# Random deflection of an ion by discrete charges on a dielectric wall

## Premises and the result to be derived

I want the root-mean-square angle through which an ion is turned, normal to a wall, when it flies past charges of random sign on that wall. I use SI units, with $e>0$ the elementary charge.

The wall is a uniform linear dielectric of relative permittivity $k\ge 1$ that fills $z<0$, with vacuum in $z>0$. Point charges $\eta_j e$ sit at positions $\mathbf R_j=(X_j,Y_j)$ on the unbounded plane $z=0$ and stay fixed while the ion passes. Each sign $\eta_j$ is $+1$ or $-1$ with equal probability, independently of the other signs and of all positions. The mean number of charges per unit area, both signs counted, is a constant $N$. Angle brackets denote the average over signs and positions, and

$$\langle\eta_j\rangle=0,\qquad \langle\eta_i\eta_j\rangle=\delta_{ij}.$$

The ion is a point of charge $+e$, mass $m$ and kinetic energy $eV_i=mv^2/2$. It travels from $x=0$ to $x=L$ along the line $y=0$, $z=b$. I evaluate the force on this straight line at constant speed, which presupposes small angles, a displacement small compared with $b$, and potential changes small compared with $V_i$. I leave out the force of the ion's own image.

The deflection, counted positive away from the wall, is the normal momentum gained divided by $mv$:

$$\theta=\frac{1}{mv}\int_0^L eE_z\,\frac{dx}{v}=\frac{1}{2V_i}\int_0^L E_z(x,0,b)\,dx. \tag{1}$$

The mass has cancelled. Since $E_z$ is linear in the signs, $\langle\theta\rangle=0$, and the variance is $\langle\theta^2\rangle$. I abbreviate the electrostatic factors by the length

$$a=\frac{2}{k+1}\,\frac{e}{4\pi\varepsilon_0V_i}. \tag{2}$$

The result I derive twice is that, for $L\gg b$,

$$\theta_{\rm rms}=\frac{2}{k+1}\,\frac{e}{4\pi\varepsilon_0V_i}\sqrt{\frac{\pi NL}{2b}}=a\sqrt{\frac{\pi NL}{2b}}. \tag{3}$$

## First route: adding single encounters

**The field of one charge.** For a charge $\eta e$ in the interface I try the potential $\phi=K/r$ in both half-spaces, with $r$ the distance from the charge. It solves Laplace's equation and is continuous across the interface. Its field has no normal component in the plane $z=0$, so the normal displacement field is continuous away from the charge.

Gauss's law on a sphere, half in vacuum and half in dielectric, fixes the constant: $2\pi\varepsilon_0(1+k)K=\eta e$. By (2) this is $K=\eta aV_i$. A charge at $(X,Y)$ therefore produces on the path the normal field

$$E_z=\frac{\eta\,aV_i\,b}{\left[(x-X)^2+\rho^2\right]^{3/2}},\qquad \rho^2=b^2+Y^2,$$

where $\rho$ is its distance from the line of flight.

**The kick from one charge.** I insert this field in (1). The antiderivative of $(\xi^2+\rho^2)^{-3/2}$ is $\xi/(\rho^2\sqrt{\xi^2+\rho^2})$, so the kick is

$$\theta_1=\eta\,\frac{ab}{\rho^2}\,W,\qquad W=\frac12\left[\frac{L-X}{\sqrt{(L-X)^2+\rho^2}}+\frac{X}{\sqrt{X^2+\rho^2}}\right]. \tag{4}$$

The window $W$ is the integral over $0<x<L$ of the kernel $\tfrac12\rho^2[(x-X)^2+\rho^2]^{-3/2}$. This kernel is positive and has unit integral over the whole line, in $x$ or in $X$. Hence

$$0<W<1,\qquad \int_{-\infty}^{\infty}W\,dX=L.$$

A charge beside the path, many $\rho$ from both ends, has $W$ close to 1 and gives a kick of magnitude $ab/\rho^2$.

**The sum over charges.** The total deflection is the sum of the kicks (4). When I square it and average over signs, every cross term vanishes and the sum of the squared kicks remains. By Campbell's theorem, the mean of a sum over points of mean density $N$ is $N$ times the integral over the plane:

$$\langle\theta^2\rangle=Na^2\int_{-\infty}^{\infty}dY\,\frac{b^2}{(b^2+Y^2)^2}\int_{-\infty}^{\infty}W^2\,dX. \tag{5}$$

**The long-path limit.** Because $W^2<W$, the inner integral is less than $L$. It exceeds its part over $0<X<L$, and with $X=uL$ I have

$$\int_0^1W^2\big|_{X=uL}\,du<\frac1L\int_{-\infty}^{\infty}W^2\,dX<1.$$

For each fixed $Y$ and each $0<u<1$, (4) gives $W\to1$ as $L\to\infty$, so the middle expression tends to 1. It is bounded by 1 and the weight in $Y$ is integrable, so dominated convergence lets me take this limit inside (5).

The remaining integral follows from $Y=b\tan t$:

$$\int_{-\infty}^{\infty}\frac{b^2\,dY}{(b^2+Y^2)^2}=\frac1b\int_{-\pi/2}^{\pi/2}\cos^2t\,dt=\frac{\pi}{2b}.$$

Thus $\langle\theta^2\rangle\to\pi Na^2L/(2b)$, which is (3). The upper inequality also makes (3) an upper bound for a single wall at every finite $L$.

Restricting the last integral to $|t|<\pi/4$ shows that the strip $|Y|<b$ supplies the fraction $1/2+1/\pi$ of the variance, or 81.8 %. This strip holds on average $2NbL$ charges along the path, each with a kick between $a/(2b)$ and $a/b$ in magnitude when $W=1$. A number of steps proportional to $b$, with a step size proportional to $1/b$, accounts for the factor $b^{-1/2}$ in (3).

## Second route: the spectrum of a random field

Here I treat the surface charge as a random function $\sigma(\mathbf R)$ and find the covariance of its field, without using the potential of a point charge.

**The source spectrum.** For $\sigma=e\sum_j\eta_j\,\delta(\mathbf R-\mathbf R_j)$ the sign average removes the terms with $i\ne j$, leaving

$$\langle\sigma(\mathbf R)\sigma(\mathbf R')\rangle=Ne^2\,\delta(\mathbf R-\mathbf R').$$

My Fourier convention is $\sigma(\mathbf R)=\int\sigma_{\mathbf q}\,e^{i\mathbf q\cdot\mathbf R}\,d^2q/(2\pi)^2$. In it,

$$\langle\sigma_{\mathbf q}\sigma^*_{\mathbf q'}\rangle=(2\pi)^2Ne^2\,\delta(\mathbf q-\mathbf q'), \tag{6}$$

so the source is white noise of spectral density $Ne^2$.

**The response to one mode.** With $q=|\mathbf q|$, the solution of Laplace's equation that is continuous at the wall and decays on both sides has amplitude $A\,e^{-q|z|}$. The jump in the normal displacement field equals the free surface charge, so $\varepsilon_0qA+k\varepsilon_0qA=\sigma_{\mathbf q}$. The normal field at the height of the ion is then

$$E_{z,\mathbf q}=\frac{\sigma_{\mathbf q}}{(k+1)\varepsilon_0}\,e^{-qb}. \tag{7}$$

**The covariance along the path.** Let $C(s)$ be the mean product of $E_z$ at two points of the path a distance $s$ apart. I combine (6) and (7) and use $e/[(k+1)\varepsilon_0]=2\pi aV_i$. The integral over the direction of $\mathbf q$ gives the Bessel function $J_0$:

$$C(s)=(2\pi aV_i)^2N\int\frac{d^2q}{(2\pi)^2}\,e^{-2qb}e^{iq_xs}=2\pi Na^2V_i^2\int_0^\infty q\,J_0(qs)\,e^{-2qb}\,dq.$$

The Laplace transform of the Bessel function is $\int_0^\infty J_0(qs)e^{-qh}dq=(h^2+s^2)^{-1/2}$ for $h>0$. Differentiating with respect to $h$ brings down the factor $q$ that I need:

$$C(s)=2\pi Na^2V_i^2\,\frac{h}{(h^2+s^2)^{3/2}},\qquad h=2b. \tag{8}$$

Although the charges are uncorrelated, their field at height $b$ is correlated over a length of order $2b$.

**The variance of the angle.** Squaring (1) gives a double integral of $C(x-x')$ over the path. Since $C$ is even, it reduces to

$$\langle\theta^2\rangle=\frac{1}{2V_i^2}\int_0^L(L-s)\,C(s)\,ds.$$

With $D=\sqrt{L^2+h^2}$, the two parts of the integral are

$$\int_0^L\frac{(L-s)\,h\,ds}{(h^2+s^2)^{3/2}}=\frac{L^2}{hD}-\left(1-\frac hD\right)=\frac Dh-1.$$

I define $f(h)=\sqrt{1+L^2/h^2}-1$ and obtain

$$\langle\theta^2\rangle=\pi Na^2f(2b)=\frac{\pi Na^2L}{2b}\left[\sqrt{1+\frac{4b^2}{L^2}}-\frac{2b}{L}\right]. \tag{9}$$

The bracket lies between $1-2b/L$ and 1. It tends to 1 for $L\gg b$, and I recover (3), now with a bound on the error of the long-path limit. In the opposite limit $L\ll b$, (9) becomes $\pi Na^2L^2/(8b^2)$, so the rms angle grows as $L$ on short paths and as $\sqrt L$ on long ones.

## What each route assumes

**Shared premises.** Both routes start from (1), so both assume a straight path at constant speed and omit the ion's image. Both use a single flat, unbounded wall, linear electrostatics and charges that stay fixed during the passage. Neither assumes a Gaussian distribution of the charge or of the angle. The average runs over charge patterns: one fixed pattern gives one definite angle for a given path.

**The first route** needs identifiable point charges with zero-mean, mutually uncorrelated signs that are independent of position. Of the positions it uses the mean density and nothing more, so they need not form a Poisson process. Uniformity enters when I take $N$ outside the integral in (5); a varying density $N(X,Y)$ can be kept inside. The condition $L\gg b$ enters when I replace $\int W^2dX$ by $L$.

If I add the premise of Poisson positions, this route also gives the shape of the distribution. Campbell's theorem then makes the fourth cumulant $N$ times the integral of the fourth power of the kick. For a long path,

$$\kappa_4=NLa^4\int_{-\infty}^{\infty}\frac{b^4\,dY}{(b^2+Y^2)^4}=\frac{5\pi NLa^4}{16\,b^3},\qquad \frac{\kappa_4}{\langle\theta^2\rangle^2}=\frac{5}{4\pi NbL}.$$

A small excess kurtosis thus requires $NbL\gg1$, a condition that the variance (3) does not need.

**The second route** needs a surface charge of zero mean whose covariance is invariant under translation along the wall. Discreteness enters through the single number $Ne^2$, so a continuous white-noise charge of the same spectral density gives the same variance. The condition $L\gg b$ enters after (9) has been obtained. The route also needs a geometry that is invariant along $x$ and $y$, so that the Fourier modes decouple. A second, parallel wall preserves this invariance, which lets me extend the calculation to a slit.

## The slit

I add a wall of the same permittivity in $z>w$ and first keep the charges on $z=0$. In the gap a mode has the potential $Ae^{-qz}+Be^{qz}$, and it decays into both dielectrics. With $\beta=(k-1)/(k+1)$, matching at $z=w$ gives $B=-\beta Ae^{-2qw}$. The jump condition at $z=0$ gives $(k+1)\varepsilon_0q(A+\beta B)=\sigma_{\mathbf q}$. The factor $e^{-qb}$ in (7) is therefore replaced by $g(q,b)$, where

$$g(q,z)=\frac{e^{-qz}+\beta e^{-q(2w-z)}}{1-\beta^2e^{-2qw}}.$$

I square $g$ and expand its denominator with $(1-\xi)^{-2}=\sum_{n\ge0}(n+1)\xi^n$, which converges because $\beta<1$. Every term is an exponential $e^{-qh}$, and by the steps from (8) to (9) each contributes $\pi Na^2f(h)$ times its coefficient. The sum is $\pi Na^2G(z)$, with

$$G(z)=\sum_{n=0}^\infty(n+1)\beta^{2n}\left[f(2nw+2z)+2\beta f(2nw+2w)+\beta^2f(2nw+4w-2z)\right].$$

If the far wall carries its own independent charges of density $N$, the two variances add:

$$\langle\theta^2\rangle_{\rm slit}=\pi Na^2\left[G(b)+G(w-b)\right]. \tag{10}$$

The first term of $G(b)$ reproduces (9) and no term is negative, so the slit deflects more than the single wall.

## Numbers for a CF₃⁺ ion

I take a CF₃⁺ ion of energy 3 keV and mass 69 amu in a slit of width 80 nm. For the model walls I assume a relative permittivity of 4 and a density of 5 × 10¹² charges per cm², and I assume a path length of 1000 nm. The angles below belong to this model. The charges must stay fixed for the transit time $L/v$ of 10.9 ps, and the length $a$ is 1.92 × 10⁻⁴ nm.

| $b$ (nm) | One wall, long path, (3) (mrad) | One wall, finite path, (9) (mrad) | Slit, (10) (mrad) |
|---|---|---|---|
| 10 | 0.538 | 0.533 | 0.700 |
| 20 | 0.380 | 0.373 | 0.592 |
| 40 | 0.269 | 0.258 | 0.548 |

At 10 nm from the wall, the finite path lowers the rms angle by 0.99 %, while the second wall with its charges raises it by a factor of 1.31. On the midplane that factor is 2.12.

How does the rms angle change as the path moves across the slit? I plot (3), (9) and (10) against $b$ for the same ion of energy 3 keV, with $L$ = 1000 nm, $w$ = 80 nm, $k$ = 4 and $N$ = 5 × 10¹² charges per cm². The single-wall angle falls steadily, with (9) slightly below the $b^{-1/2}$ law (3), whereas the slit angle passes through a broad minimum of 0.548 mrad on the midplane and rises symmetrically toward the far wall.

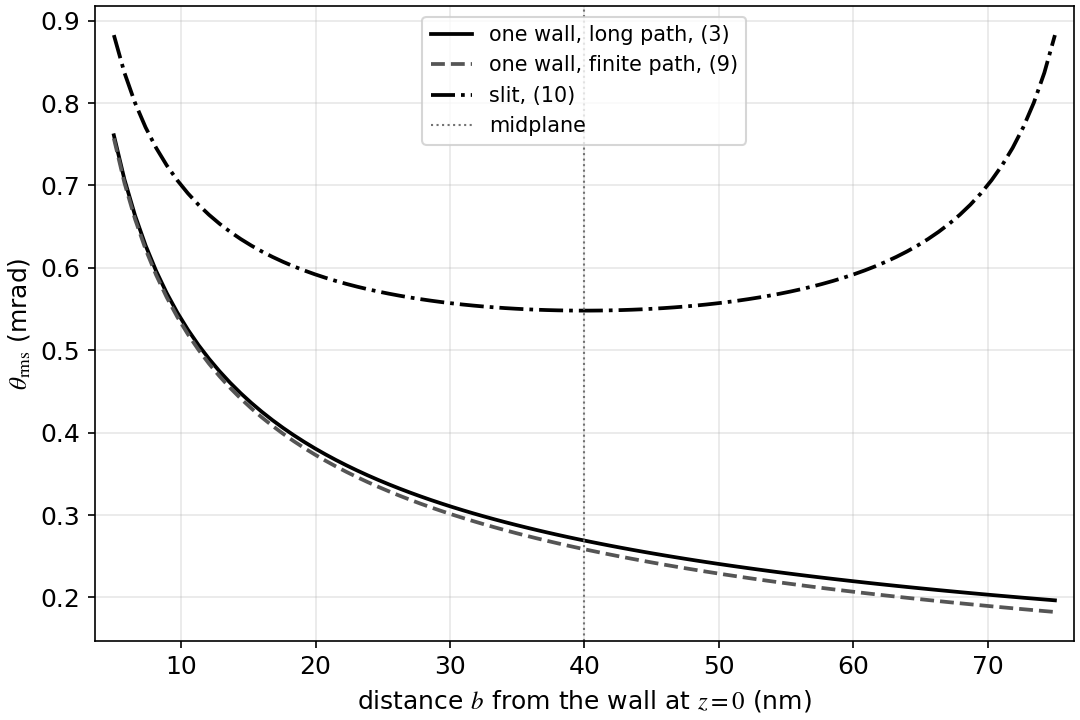

To check the straight path, I write the normal displacement as $\delta z=(2V_i)^{-1}\int_0^L(L-x)E_z\,dx$. The weight $L-x$ lies between 0 and $L$, and the covariance is a sum of positive terms of the form (8), so $\delta z_{\rm rms}\le L\theta_{\rm rms}$. For the first row in the slit this bound is 0.70 nm, less than a tenth of $b$.

For a single wall that responds with the same $k$ to the moving ion, the omitted image is a charge $-\beta e$ at distance $2b$. It pulls with the force $\beta e^2/(16\pi\varepsilon_0b^2)$, and (1) gives

$$\theta_{\rm im}=-\frac{\beta eL}{32\pi\varepsilon_0V_ib^2}.$$

At 10 nm its magnitude is 0.360 mrad, or 0.67 times the value of (3). On the straight path this term is the same for every charge pattern. Including it shifts the mean angle toward the wall and leaves (3) as the rms spread about that mean.